In crystals of the K₂SeO₄ type, a frozen displacement wave runs through the lattice with a wavelength slightly longer than three parent cells of length $a$. Its wavevector falls short of the exact tripling value by a fraction $\delta=0.02$. The figure follows this misfit in a model with constant amplitude and regularly spaced walls, whose width parameter $\ell$ is chosen, not fitted to a material.

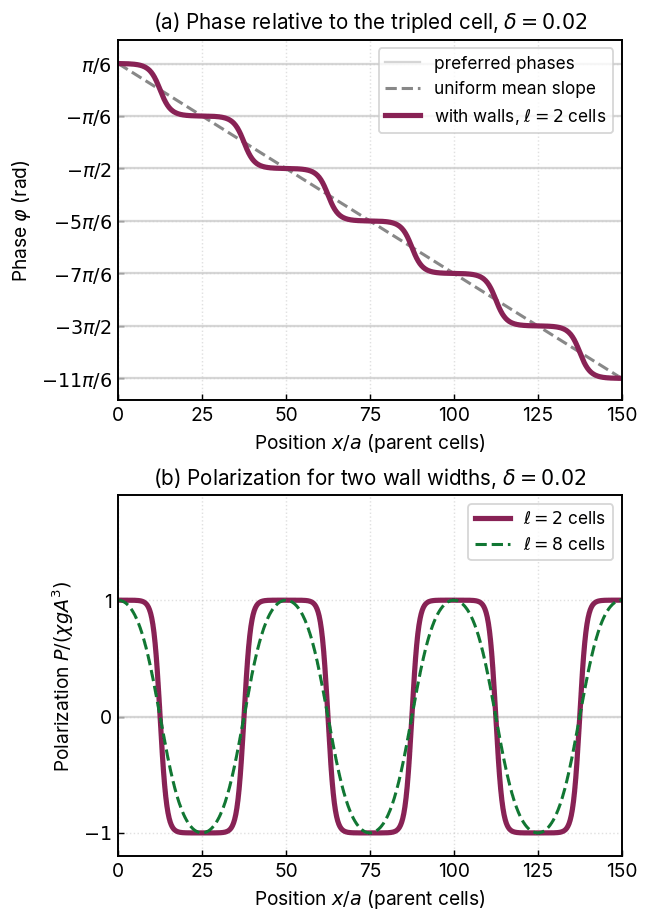

**The lag.** The upper panel plots the wave's phase $\varphi$ relative to a perfectly tripled cell, over 150 parent cells. A grey dashed line descends steadily from $\pi/6$ at top left to $-11\pi/6$ at bottom right. This is a wave that ignores the lattice and slips evenly.

**The preferred phases.** Seven pale horizontal lines, $\pi/3$ apart, mark the phases the lattice favours.

**The walls.** A dark red staircase follows the same descent. It rests on each pale line, then drops smoothly to the next, six times in all. The first drop is centred at about 12 cells. The terraces are locked, tripled regions; the drops are walls called discommensurations.

**The polarization.** The lower panel shows the electric polarization $P\propto\sin3\varphi$, scaled to run between $+1$ and $-1$. For $\ell=2$ cells, the dark red curve is almost a square wave: each terrace above is a flat plateau here, and each drop reverses the sign. For $\ell=8$, the green dashed curve is rounded, its walls merged into a gentle modulation. Both curves pass through zero at the same places.

**What it means.** The staircase loses one full turn, $2\pi$, across the panel: 150 cells hold $150\times0.98/3=49$ waves instead of 50. Paying off that one missing wave in steps of $\pi/3$ takes six walls, so their spacing is $a/(2\delta)$, whatever their width. Because neighbouring domains have opposite polarization, the pattern in $P$ repeats only after two walls, and its average is zero. As $\delta$ shrinks towards lock-in, the walls move apart and the polar domains grow.